# Quantum point-contact current through a breakdown path

## Statement

A breakdown path that acts as a one-dimensional constriction with one spin-degenerate subband carries, at zero temperature and bias $V\ge 0$, the current

$$I=\frac{2e}{h}\left\{eV+\frac1a\ln\frac{1+\exp[a(\Phi-beV)]}{1+\exp[a(\Phi+(1-b)eV)]}\right\}.\tag{1}$$

Here $e>0$ is the elementary charge, $h=2\pi\hbar$ is Planck's constant, and $I$ is counted positive when electrons pass from cathode to anode. No density of states appears in (1). The remaining symbols and the range of validity are fixed by five premises.

1. Independent electrons cross the path elastically and coherently, in a steady state, in one subband with two spin states.
2. The path consists of a barrier between two uniform one-dimensional sections, called the leads. Each lead opens without reflection into an electrode. The electrode fills the states that move towards the barrier up to its own electrochemical potential and leaves the higher ones empty.
3. Energies $E$ are measured from the Fermi level at zero bias, and the barrier top stays at $\Phi$ under bias. A fraction $b$ of the bias, $0\le b\le1$, drops on the cathode side. The electrochemical potentials of cathode and anode are then $\mu_c=beV$ and $\mu_a=-(1-b)eV$. The interval between them, of width $eV$, is the bias window.
4. The transmission is taken to be that of the inverted parabola $\Phi-\tfrac12m\omega^2x^2$ for an electron of mass $m$. It is given by Kemble's formula, (2) below, with $\Phi$, $a$ and $b$ independent of bias.
5. In each lead the subband energy rises monotonically with the magnitude of the wave number $k$, from a bottom at $E=-D$ to beyond $\mu_c$. The depth $D$ equals $D_c$ in the cathode lead and $D_a$ in the anode lead. Both exceed $(1-b)eV$, so every energy in the window propagates in both leads.

The transmission of premise 4 is

$$T(E)=\frac{1}{1+\exp[a(\Phi-E)]},\qquad a=\frac{2\pi}{\hbar\omega}.\tag{2}$$

Weighting this transmission with a density of states in the Landauer integral gives a wrong current, which can violate charge conservation when the two leads differ in depth. The wrong derivation comes first below, and the proof of (1) follows it.

## A wrong attempt

**The derivation in this section is wrong, and its results (A3) and (A4) must not be used.**

The attempt starts from the Landauer integral over the bias window,

$$I=\frac{2e}{h}\int_{\mu_a}^{\mu_c}T(E)\,dE.\tag{A1}$$

It takes a parabolic subband in the lead, $E=-D+\hbar^2k^2/2m$. The number of states per unit length and unit energy that move in one direction, with both spins counted, is

$$g(E)=\frac1\pi\frac{dk}{dE}=\frac{1}{\pi\hbar}\sqrt{\frac{m}{2(D+E)}}.\tag{A2}$$

The attempt now argues that an energy at which the lead has more states must contribute more current, so that $T$ has to be weighted with $g$. Inserting $g$ itself would spoil the unit of the current. It is therefore divided by its value at $E=0$, which gives

$$I_{\rm w}(D)=\frac{2e}{h}\int_{\mu_a}^{\mu_c}w(E)\,T(E)\,dE,\qquad w(E)=\frac{g(E)}{g(0)}=\sqrt{\frac{D}{D+E}}.\tag{A3}$$

The subscript w marks the wrong current. For an open channel, meaning $T=1$ throughout the window, the antiderivative of $w$ is $2\sqrt{D(D+E)}$, and the attempt ends with

$$I_{\rm w}^{\rm open}=\frac{4e}{h}\sqrt D\left[\sqrt{D+beV}-\sqrt{D-(1-b)eV}\right].\tag{A4}$$

These results have the unit of a current and vanish at zero bias. Since $w(0)=1$, the slope of (A3) at zero bias is $G_0T(0)$ with $G_0=2e^2/h$, the same as the slope of (A1). Neither a check of units nor a check of the zero-bias conductance exposes the mistake.

## The symptom

**The current need not be conserved.** The argument of the attempt applies equally to the electrons that arrive through the cathode lead and to those that leave through the anode lead. It gives $I_{\rm w}(D_c)$ for the first and $I_{\rm w}(D_a)$ for the second. In a steady state the two have to be equal, whatever the depths. The weight, however, depends on the depth:

$$\frac{\partial w}{\partial D}=\frac{E}{2\sqrt D\,(D+E)^{3/2}}.\tag{3}$$

Take $b=1$, so that the window runs from $0$ to $eV$. The derivative (3) is positive inside this window, and $T$ is positive too. Hence $I_{\rm w}$ increases strictly with $D$. If $D_a>D_c$, more electrons leave the barrier region per second than enter it, and its charge grows without limit. This contradicts the steady state of premise 1.

**An open channel can carry too much.** Put $b=\tfrac12$ in (A4), divide by $G_0V$, and multiply numerator and denominator by the sum of the two square roots:

$$\frac{I_{\rm w}^{\rm open}}{G_0V}=\frac{2\sqrt D}{\sqrt{D+eV/2}+\sqrt{D-eV/2}}=\left[\frac{2}{1+\sqrt{1-(eV/2D)^2}}\right]^{1/2}.\tag{4}$$

For $0<eV<2D$ the inner square root is less than 1, so the ratio exceeds 1. The attempt makes one subband conduct better than the conductance quantum $G_0$, which is shown below to be the upper limit of $I/V$.

## The faulty line

Lines (A1) and (A2) are correct. The fault is the insertion of $w$ in (A3). A current is a density of carriers multiplied by their velocity, and in one dimension the group velocity $v=\hbar^{-1}\,dE/dk$ contains the reciprocal of the derivative that appears in $g$. Their product is a constant:

$$g(E)\,v(E)=\frac1\pi\frac{dk}{dE}\cdot\frac1\hbar\frac{dE}{dk}=\frac{2}{h}.\tag{5}$$

The factor $2/h$ in (A1) is this product. The density of states has therefore been counted already, and (A3) counts it a second time.

Equation (5) at $E=0$ reads $2/h=g(0)v(0)$, so the faulty integrand can also be written as

$$\frac2h\,w(E)\,T(E)=g(E)\,v(0)\,T(E).$$

In this form the attempt lets the number of states vary with energy but gives every electron the velocity that belongs to $E=0$. The omitted factor is $v(E)/v(0)=\sqrt{(D+E)/D}=1/w(E)$, which cancels the weight. Electrons above $E=0$ are made too slow, and those below it too fast.

## The mended derivation

**Counting the states.** Normalise the incident waves to a length $L$ of the cathode lead with periodic boundary conditions. The allowed wave numbers are spaced by $2\pi/L$, so an interval $dk$ holds $2\,L\,dk/2\pi$ states, both spins included. An occupied state has the linear density $1/L$, approaches the barrier with the velocity $v$ and passes it with the probability $T$. It contributes the current $evT/L$.

**Summing over the states.** Let $f_c(E)$ be the occupation set by the cathode. The current transmitted from that side is

$$I_c=\frac e\pi\int_{k>0}v\,T f_c\,dk=\frac{e}{\pi\hbar}\int_{k>0}T f_c\,\frac{dE}{dk}\,dk=\frac{2e}{h}\int T f_c\,dE.\tag{6}$$

The change of variable needs a monotonic $E(k)$, which premise 5 supplies. It does not need a parabolic subband. The length $L$ and the dispersion of the lead have dropped out of the integrand.

**Subtracting the reverse current.** The same steps in the anode lead give $I_a$, with the occupation $f_a$ in place of $f_c$. The flux-normalised $2\times2$ scattering matrix of the barrier is unitary, so the transmission probability at a given energy is the same in both directions. A wave whose energy does not propagate in the opposite lead is totally reflected and carries no net current. At zero temperature $f_c-f_a$ equals 1 inside the window and 0 outside it. Therefore

$$I=I_c-I_a=\frac{2e}{h}\int_{\mu_a}^{\mu_c}T(E)\,dE.\tag{7}$$

This is (A1), with no weight left to insert.

**Doing the integral.** Define

$$P(E)=\frac1a\ln\{1+\exp[a(E-\Phi)]\}.$$

Differentiation gives $dP/dE=T(E)$. Taking the factor $\exp[a(E-\Phi)]$ out of the argument of the logarithm gives the second form

$$P(E)=E-\Phi+\frac1a\ln\{1+\exp[a(\Phi-E)]\}.$$

In the difference $P(\mu_c)-P(\mu_a)$ the linear terms leave $\mu_c-\mu_a=eV$, so that

$$I=\frac{2e}{h}\left\{eV+\frac1a\ln\frac{1+\exp[a(\Phi-\mu_c)]}{1+\exp[a(\Phi-\mu_a)]}\right\}.\tag{8}$$

Substituting $\mu_c=beV$ and $\mu_a=-(1-b)eV$ proves (1).

**Removal of the symptoms.** Equation (7) contains neither $D_c$ nor $D_a$, so the current is the same in both leads. Because $0<T<1$ and the window has the width $eV$, it also gives

$$0<I<G_0V\qquad(V>0).$$

The upper limit is approached in an open channel. For $\Phi<\mu_a$ and $a\to\infty$ both exponentials in (8) vanish, and $I\to G_0V$ for every $b$.

## Size of the error

### General bounds

Let angle brackets denote the average over the window with the weight $T(E)$, so that $\langle E\rangle$ is the mean energy of the electrons that make up the net current. Dividing (A3) by (7) gives

$$\frac{I_{\rm w}}{I}=\langle w\rangle=\frac{\int_{\mu_a}^{\mu_c}wT\,dE}{\int_{\mu_a}^{\mu_c}T\,dE}.\tag{9}$$

The function $w(E)$ is decreasing and convex. Jensen's inequality gives a lower bound on its average, and its value at the bottom of the window gives an upper bound:

$$\sqrt{\frac{D}{D+\langle E\rangle}}\le\frac{I_{\rm w}}{I}\le\sqrt{\frac{D}{D-(1-b)eV}}.\tag{10}$$

The attempt thus overestimates the current if $\langle E\rangle<0$. It underestimates the current if $b=1$, because $w<1$ inside that window.

### A broken-down HfO₂ stack with a TiN electrode

Represent the path through the HfO₂ layer by the model above, with the TiN electrode as cathode and a bias of 0.5 V. The assumed parameters are a barrier top $\Phi$ = 0.6 eV, a shape parameter $a$ = 10 eV⁻¹, a cathode fraction $b$ = 0.8, and lead depths $D_c$ = 0.5 eV and $D_a$ = 2 eV. The results that follow belong to this model and are not measured properties of HfO₂ or TiN.

The window extends from −0.10 eV to 0.40 eV, and the transmission rises across it from 9.11 × 10⁻⁴ to 0.119. Equation (1) gives

$I$ = 9.76 × 10⁻⁷ A,

which is 2.52 % of the open-channel current $G_0V$ = 3.87 × 10⁻⁵ A.

Numerical integration of the wrong formula (A3) gives 7.76 × 10⁻⁷ A in the cathode lead, which is too low by 20.5 %. In the anode lead it gives 9.11 × 10⁻⁷ A, too low by 6.7 %. The two wrong currents disagree by 1.35 × 10⁻⁷ A, as though the barrier region lost 8.4 × 10¹¹ electrons per second.

The mean energy of the transmitted electrons is 0.300 eV. For the cathode lead the lower bound in (10) is then 0.790, and the ratio (9) itself is 0.795.

The table gives the relative error $I_{\rm w}/I-1$ for this and three other assumed values of $b$, with the bias and the remaining parameters unchanged.

| $b$ | $\langle E\rangle$ (eV) | Correct $I$ (A) | Error with $D_c$ (%) | Error with $D_a$ (%) |
|---|---|---|---|---|
| 0.1 | -0.047 | 3.14 × 10⁻⁸ | 7.7 | 1.3 |
| 0.5 | 0.153 | 2.29 × 10⁻⁷ | -11.6 | -3.5 |
| 0.8 | 0.300 | 9.76 × 10⁻⁷ | -20.5 | -6.7 |
| 1 | 0.396 | 2.41 × 10⁻⁶ | -24.9 | -8.6 |

The error is positive in the first row, where $\langle E\rangle<0$, and negative in the other three. A constant correction factor therefore cannot repair (A3). In each row the shallower lead gives the error of larger magnitude.

The relative error $I_{\rm w}/I-1$ is plotted against $b$ for the depths $D_c$ = 0.5 eV and $D_a$ = 2 eV, at $V$ = 0.5 V, $\Phi$ = 0.6 eV and $a$ = 10 eV⁻¹. Both curves fall and change sign as the window moves up in energy, and the gap between them is the apparent violation of charge conservation. The lower bound from (10), drawn for the cathode lead, stays just below its curve, so the mean energy $\langle E\rangle$ accounts for most of the trend.

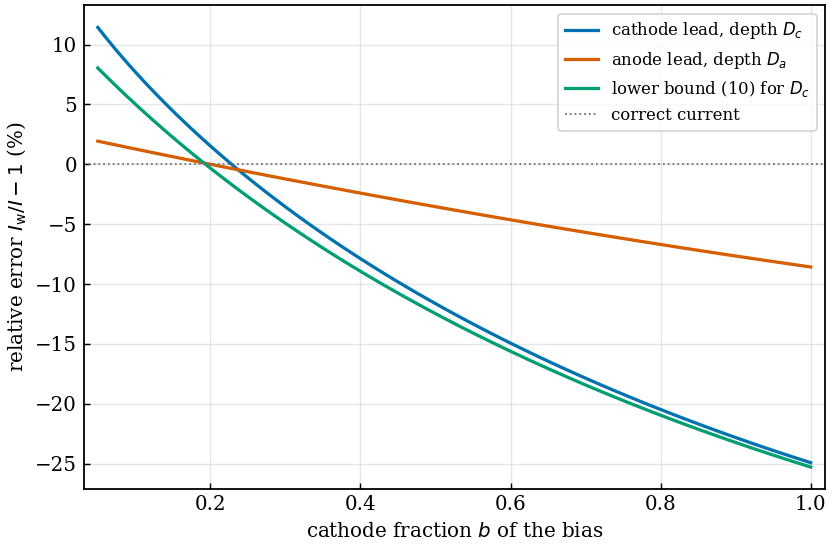

For an open channel with $b=\tfrac12$ at the same bias, (A4) with the depth $D_c$ gives 4.01 × 10⁻⁵ A. This exceeds the upper limit $G_0V$ by 3.5 %, in agreement with (4).

### The error expressed as a barrier height

Write $j=hI/2e$. The first form of $P$ turns (7) into

$$\exp(aj)=\frac{1+\exp(a\mu_c)\exp(-a\Phi)}{1+\exp(a\mu_a)\exp(-a\Phi)}.$$

After multiplication by the denominator this is linear in $\exp(-a\Phi)$. For $0<j<eV$ its solution is

$$\Phi=\frac1a\ln\frac{\exp(a\mu_c)-\exp[a(\mu_a+j)]}{\exp(aj)-1}.\tag{11}$$

Inserting the wrong cathode-lead current for $b$ = 0.8 into (11) gives 0.624 eV in place of the assumed 0.6 eV. For this lead and these parameters, counting the density of states twice lowers the current as much as raising the barrier top by 24 meV.